Dear colleague,

In the Weiss-field theory, nuclear spins coupled by their dipolar interaction order at a spin temperature that is set by an extremum of the Fourier transform of that interaction. I derive this for you from four premises, and then obtain the transverse response of the antiferromagnetic state.

The first premise fixes the Hamiltonian. N identical spins 1/2 of gyromagnetic ratio γ occupy the sites r_i of a rigid Bravais lattice in an insulator, with one site at the origin. Units are SI and the spin operators are dimensionless. A static field B₀ along z is so strong that the Larmor frequency far exceeds the dipolar frequencies, and I keep the part of the coupling that is unchanged by rotations about z. I work in the frame rotating at the Larmor frequency, where the Zeeman term of B₀ is absent.

Two spins a distance r apart, along a unit vector n at an angle θ to z, have the dipolar energy

(μ₀γ²ħ²/4πr³) [I_i·I_j − 3(I_i·n)(I_j·n)].

Averaging over rotations about z replaces (I_i·n)(I_j·n) by cos²θ I_iz I_jz + ½ sin²θ (I_ix I_jx + I_iy I_jy). Since 1 − (3/2) sin²θ = −½(1 − 3cos²θ), the sum over pairs becomes

H = (ħ/2) Σ_i≠j A_ij (2 I_iz I_jz − I_ix I_jx − I_iy I_jy),   (1)

A_ij = C (1 − 3cos²θ_ij)/r_ij³,   C = μ₀γ²ħ/8π.   (2)

The sum in (1) counts each pair twice, A_ij is an angular frequency, and I set A_ii = 0. If you apply a resonant field of amplitude B₁ ≪ B₀ that rotates with the frame and points along its x axis, you add to H the term

H₁ = ħω₁ Σ_i I_ix,   ω₁ = −γB₁.   (3)

The second premise is that of a spin temperature. Spin-lattice relaxation is slow compared with both the internal equilibration of the spins and the duration of your measurement. In the rotating frame the density matrix is then taken to be exp[−β(H + H₁)]/Z, with β = 1/k_BT and Z the partition function. The spectrum is bounded above and below, so Z is finite for either sign of T.

The third premise concerns the sample. It is large, and I discard surface effects, so that plane waves diagonalize the matrix A_ij, with eigenvalues

A(k) = Σ_j A_ij exp[ik·(r_j − r_i)].   (4)

Because the coupling falls as r⁻³, the value at k = 0 depends on the shape of the sample. I take an ellipsoid, or its limiting form, a thin slab, so that a uniform polarization produces a uniform field, and A(0) means the sum for that shape. For k ≠ 0, A(k) means the bulk value. A Bravais lattice has inversion symmetry, so A(k) is real and equals A(−k). Its average over the Brillouin zone is A_ii = 0. Its largest value A_max is therefore positive and its smallest value A_min negative.

The fourth premise is the Weiss approximation, which I state as a variational principle. By the Gibbs inequality, any density matrix with entropy S and mean energy E satisfies

Φ ≡ S/k_B − βE ≤ ln Z,   (5)

with equality for the canonical one. This holds for both signs of β, so the equilibrium state maximizes Φ at positive and at negative temperature alike. The approximation consists in seeking the maximum among products of one-spin density matrices. All the results below are statements about that maximum.

The density matrix of one spin 1/2 can be written ½ + p_i·I_i, where the polarization vector p_i = 2⟨I_i⟩ has a length p between 0 and 1. Its eigenvalues are (1 ± p)/2, so its entropy in units of k_B is

σ(p) = ln 2 − ½[(1 + p) ln(1 + p) + (1 − p) ln(1 − p)].   (6)

Differentiation gives σ′(p) = −artanh p. Integrating the power series of artanh p term by term, we have σ(p) = ln 2 − p²/2 − u(p), where u(p) = p⁴/12 + p⁶/30 + … has positive coefficients and is positive for p > 0.

In a product state the entropies add, and the mean of a product of operators on different sites is the product of their means. Each spin operator in (1) and (3) is thus replaced by half the corresponding polarization:

E = (ħ/8) Σ_i≠j A_ij (2 p_iz p_jz − p_ix p_jx − p_iy p_jy) + (ħω₁/2) Σ_i p_ix.   (7)

I define a vector ω_i by ∂E/∂p_i = ħω_i/2. A given site occurs in the double sum both as the first and as the second index, which supplies a factor 2, and so

ω_ix = ω₁ − ½ Σ_j A_ij p_jx,
ω_iy = −½ Σ_j A_ij p_jy,
ω_iz = Σ_j A_ij p_jz.   (8)

The Weiss field at site i is −ω_i/γ. Setting the gradient of Φ with respect to p_i equal to zero gives (p_i/|p_i|) artanh|p_i| = −βħω_i/2, or

p_i = −(ω_i/|ω_i|) tanh(βħ|ω_i|/2).   (9)

This is the thermal polarization of a single spin with Hamiltonian ħω_i·I_i. It is antiparallel to ω_i at positive temperature and parallel to it at negative temperature. Equations (8) and (9) are the self-consistent equations of the theory, and among their solutions we must choose the one with the largest Φ.

To find the transition, put ω₁ = 0 and expand the polarizations in plane waves, p_i = (1/√N) Σ_k p_k exp(ik·r_i). By (4), the energy separates into independent terms:

E = (ħ/4) Σ_k A(k) |p_kz|² − (ħ/8) Σ_k A(k) (|p_kx|² + |p_ky|²).

Call each combination of a wavevector and a Cartesian component a mode, with label ν and amplitude p_ν. The z modes are longitudinal, the x and y modes transverse. The energy then reads

E = −(k_B/2) Σ_ν T_ν |p_ν|²,   (10)

where T_ν stands for T_∥(k) in a longitudinal mode and for T_⊥(k) in a transverse one:

k_B T_∥(k) = −ħA(k)/2,   k_B T_⊥(k) = +ħA(k)/4.   (11)

Their ratio, −2, is the ratio of the longitudinal to the transverse coefficient in (1). Parseval's theorem gives Σ_i |p_i|² = Σ_ν |p_ν|², so the quadratic part of the entropy combines with (10), and without any truncation

Φ = N ln 2 − ½ Σ_ν (1 − T_ν/T) |p_ν|² − Σ_i u(|p_i|).   (12)

Suppose first that T_ν/T ≤ 1 for every mode. Then no term in the first sum raises Φ, and the second sum lowers it for any nonzero polarization. The paramagnetic state, with all p_i = 0, is the absolute maximum, so no state of finite amplitude can overtake it in this range.

Suppose next that T_ν/T > 1 for some mode. A small amplitude in that mode raises Φ in second order, while u lowers it in fourth order, and the paramagnetic state is unstable. Hence longitudinal order of wavevector k can grow out of the paramagnetic state at T_∥(k), and transverse order at T_⊥(k). A mode whose T_ν has the sign opposite to T has T_ν/T < 0 and causes no instability.

As you reduce |T| at a fixed sign of T, the first mode to become unstable is the one whose T_ν has that sign and the largest modulus. I call it the winning mode, its wavevector k₀, and its temperature T_c. Since (11) is linear in A(k), the candidates are the two extrema:

for T > 0,   k_B T_c = ħ max(|A_min|/2, A_max/4);
for T < 0,   k_B T_c = −ħ max(A_max/2, |A_min|/4).   (13)

In each line the first entry is longitudinal and the second transverse. At positive temperature the order is therefore longitudinal, at the minimum of A(k), if |A_min| > A_max/2, and transverse, at the maximum, if the inequality is reversed. At negative temperature it is longitudinal, at the maximum, if A_max > |A_min|/2, and transverse, at the minimum, if that inequality is reversed.

To find the state for |T| < |T_c|, define g(p) = σ(p) + T_c p²/2T. Adding and subtracting the quadratic term, and using Parseval's theorem again, we obtain

Φ = Σ_i g(|p_i|) − ½ Σ_ν [(T_c − T_ν)/T] |p_ν|².   (14)

By the definition of T_c, every coefficient (T_c − T_ν)/T is positive or zero, and it vanishes for the winning modes. A pattern is thus an absolute maximum of Φ if it is built from winning modes and if, on every site, its length maximizes g. The condition g′(p) = 0 is

p = tanh(p T_c/T).   (15)

The ratio (artanh p)/p rises monotonically from 1 to infinity as p goes from 0 to 1. For T_c/T > 1, equation (15) therefore has a single positive root, at which g′ changes from positive to negative, and this root is the maximum of g. Near the transition the expansion (artanh p)/p = 1 + p²/3 + … gives p² ≈ 3(T_c/T − 1), so the order sets in continuously.

Two kinds of pattern meet both requirements. If the winning mode is transverse, take

p_i = p (cos k₀·r_i, sin k₀·r_i, 0).

It contains the wavevectors ±k₀ and has the same length on every site, whatever k₀ may be. It is a helix at rest in the rotating frame, so in your laboratory it precesses at the Larmor frequency.

If the winning mode is longitudinal, I consider the case in which k₀ ≠ 0 and 2k₀ is a reciprocal lattice vector. Then ε_i = exp(ik₀·r_i) equals +1 on half of the sites and −1 on the other half, and

p_i = (0, 0, ε_i p)

has constant length. This is the longitudinal antiferromagnet with two sublattices.

Now apply your rotating field to this antiferromagnet. I assume that T_⊥(0) differs from T_c, so that the uniform transverse mode is not itself a winner. Try a state in which both sublattices tilt equally toward x, p_i = (p_x, 0, ε_i p_z). From (4), Σ_j A_ij = A(0) and Σ_j A_ij ε_j = A(k₀) ε_i, and (8) becomes

ω_ix = ω₁ − ½ A(0) p_x,   ω_iy = 0,   ω_iz = ε_i A(k₀) p_z.   (16)

The modulus |ω| is the same on all sites. Equation (9) therefore has the form p_i = −λω_i, with one common factor λ = tanh(βħ|ω|/2)/|ω|, and its z and x components are

p_z = −λ A(k₀) p_z,
p_x = −λ [ω₁ − ½ A(0) p_x].

As long as p_z ≠ 0, the first equation forces λ = −1/A(k₀). The second then reads A(k₀) p_x = ω₁ − ½ A(0) p_x, whence

p_x/ω₁ = 1/[A(k₀) + A(0)/2].   (17)

This ratio is independent of temperature. The temperature entered the two equations through λ, and the presence of the staggered component fixes λ at a value determined by the lattice. No expansion in ω₁ was made, so p_x is proportional to ω₁ throughout the range in which p_z ≠ 0.

To find that range, note that λ = −1/A(k₀) gives |ω| = |A(k₀)| p, where p is the length of p_i. Putting this into the definition of λ gives p = tanh[−βħA(k₀)p/2], which by (11) is again (15). At fixed temperature the field thus turns the polarizations without changing their length, and

p_z² = p² − p_x².   (18)

The tilted state exists for |ω₁| < p |A(k₀) + A(0)/2|.

It remains to show that this state is the maximum of Φ. For an arbitrary pattern let p_x be the average of p_ix over the sites, so that the uniform x mode has |p_ν|² = N p_x². The field adds −Nβħω₁p_x/2 to (14). Together with the term of that mode in the second sum, this makes

−N [(T_c − T_⊥(0)) p_x²/2T + ħω₁p_x/2k_BT].

This is a parabola opening downward, with its vertex at p_x = −ħω₁/[2k_B(T_c − T_⊥(0))]. By (11),

A(k₀) + A(0)/2 = −(2k_B/ħ)(T_c − T_⊥(0)),

so the vertex is the value (17). The tilted state maximizes g on every site, places the uniform x mode at the vertex, and has the rest of its amplitude in a winning mode. It maximizes every part of Φ at once and is the absolute maximum.

The same identity fixes the sign of your signal. The difference T_c − T_⊥(0) has the sign of T, and ω₁ = −γB₁, so p_x/γB₁ has the sign of T. The transverse magnetization, which is proportional to γp_x, points along B₁ at positive temperature and against it at negative temperature.

On the paramagnetic side, |T| > |T_c|, we have p_z = 0. To first order in ω₁, equation (9) reads p_x = −(βħ/2)[ω₁ − ½ A(0) p_x], and therefore

p_x/ω₁ = 1/[A(0)/2 − 2k_BT/ħ].   (19)

At T = T_c the term −2k_BT/ħ equals A(k₀), and (19) joins (17). In a weak rotating field the theory thus predicts a response whose modulus grows as you lower |T| to |T_c| and stays constant from there on.

For the numerical illustration I take a model of the protons in Ca(OH)₂. I assume flat triangular layers of spins, with a spacing a = 0.25 nm within a layer, stacked directly above one another at an assumed distance c = 0.5 nm, and an assumed gyromagnetic ratio γ = 2.7 × 10⁸ s⁻¹ T⁻¹. The sample is a thin slab parallel to the layers, and B₀ is normal to them. The structures and numbers that follow belong to this model and are not measured properties of the hydroxide.

To locate the extrema, write k = (q, κ), with q in the plane and κ along z. Let R denote the lattice vectors of a layer, G its reciprocal vectors, and s = √3 a²/2 its area per spin. The function to be summed in (4) is (1 − 3cos²θ)/r³ = −∂²(1/r)/∂z². I sum it in two ways, each of which yields an inequality.

First sum layer by layer, which is also the order that defines A(0) for the slab. At height z, the two-dimensional Fourier transform of 1/r at a wavevector of modulus Q is (2π/Q) exp(−Q|z|), so that of our function is −2πQ exp(−Q|z|). By Poisson's summation formula, the layer at z = mc, with m ≠ 0, contributes −(2π/s) exp(iκmc) Σ_G Q exp(−Q|m|c), where Q = |q + G|. Summing the geometric series in m and adding the layer m = 0 gives

A(q, κ)/C = Σ_R≠0 cos(q·R)/R³ − (2π/s) Σ_G Q [sinh Qc/(cosh Qc − cos κc) − 1].   (20)

A term with Q = 0 vanishes for each layer and is omitted. Expression (20) is even in κ, and each bracket decreases as κc goes from 0 to π. At fixed q, therefore, A is smallest at κ = 0 and largest at κ = π/c.

Next, for k ≠ 0, sum along the rows parallel to z. At a distance R from a row, the Fourier transform of 1/r along z is 2K₀(|κ|R), where K₀ is the modified Bessel function, and that of our function is 2κ²K₀(|κ|R). Poisson's formula, with κ_n = κ + 2πn/c for all integers n, gives

A(q, κ)/C = −(4/c³) Σ_m≥1 cos(mκc)/m³ + Σ_R≠0 W(R, κ) cos(q·R),
W(R, κ) = (2/c) Σ_n κ_n² K₀(|κ_n|R).   (21)

The first term comes from the row through the origin, and a term with κ_n = 0 is zero. Since K₀ is positive, every W is positive, and at κ = π/c the largest value is reached at q = 0. The two inequalities together place A_max at k₀ = (0, π/c), where ε_i alternates from one layer to the next. From (20),

A(k₀)/C = Σ_R≠0 1/R³ + (4π/s) Σ_G≠0 |G|/[exp(|G|c) + 1],
A(0)/C = Σ_R≠0 1/R³ − (4π/s) Σ_G≠0 |G|/[exp(|G|c) − 1].   (22)

For A_min a bound will suffice. We have A(q, κ) ≥ A(q, 0), and for q ≠ 0 the inequality cos(q·R) ≥ −1 in (21) gives A(q, 0) ≥ −A_b, where A_b/C = 4ζ(3)/c³ + Σ_R≠0 W(R, 0) and ζ is the Riemann zeta function. To evaluate the last sum, let q tend to zero at κ = 0 in both (20) and (21). The G = 0 term of (20) tends to −4π/sc, so that Σ_R≠0 W(R, 0) − 4ζ(3)/c³ = A(0)/C − 4π/sc. Hence

A_b = A(0) + C [8ζ(3)/c³ − 4π/(sc)].   (23)

With the assumed parameters, C/a³ = 2.46 × 10⁴ s⁻¹ and the sum within a layer is Σ_R≠0 1/R³ = 11.034/a³. Equations (22) and (23) give

A_max = A(k₀) = 2.71 × 10⁵ s⁻¹,
[A(k₀) − A(0)]/A(k₀) = 5.7 × 10⁻⁵,
A_b = 1.23 × 10⁵ s⁻¹ = 0.451 A_max.

A(0) is positive, so the bound covers the line q = 0 as well, and |A_min| ≤ A_b < A_max/2. This decides both lines of (13) in favor of the maximum of A(k).

At positive temperature the model orders transversely, at T_c = ħA(k₀)/4k_B = 5.18 × 10⁻⁷ K. Each layer is uniformly polarized in its own plane, and successive layers point in opposite directions.

At negative temperature it orders longitudinally, at T_c = −ħA(k₀)/2k_B = −1.04 × 10⁻⁶ K, with layers polarized alternately along and against B₀. In both cases the alternation wins by a narrow margin: by (20), every mode with q = 0 has A between A(0) and A(k₀), so all stackings of uniform layers become unstable within a fraction 5.7 × 10⁻⁵ of T_c.

For the antiferromagnet at negative temperature, (17) gives

p_x/ω₁ = 2.46 × 10⁻⁶ s,

whereas in the paramagnetic state at T = 2 T_c, (19) gives 1.47 × 10⁻⁶ s. Suppose that you apply B₁ = 0.1 mT, so that ω₁ = −27000 s⁻¹. At T = 0.9 T_c, equations (15) and (18) give p = 0.525 and p_z = 0.521, and the tilted state persists up to B₁ = 0.792 mT. At T = 0.5 T_c they give p = 0.958 and p_z = 0.955, and the limit is 1.44 mT. At both temperatures the transverse polarization has the same value, p_x = −0.0663, directed against the rotating field.

The transverse response p_x/ω₁ of the model to a weak rotating field is plotted here against T/T_c at negative temperature, with a = 0.25 nm and c = 0.5 nm. As you lower |T|, it rises along (19) until it reaches 2.46 × 10⁻⁶ s at T_c, and in the antiferromagnet it keeps that value, as (17) requires. The continuation of (19) to |T| < |T_c|, where the paramagnetic state is unstable, shows you the further growth that the staggered order cuts off.

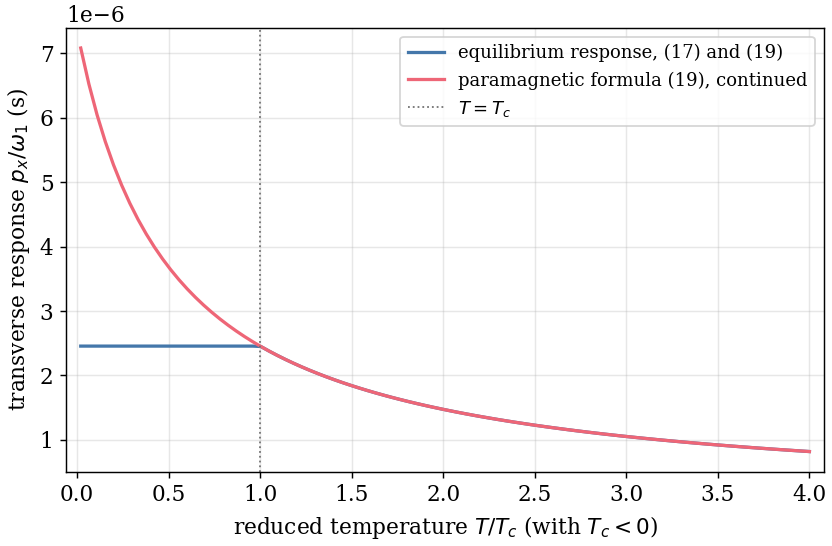

With best regards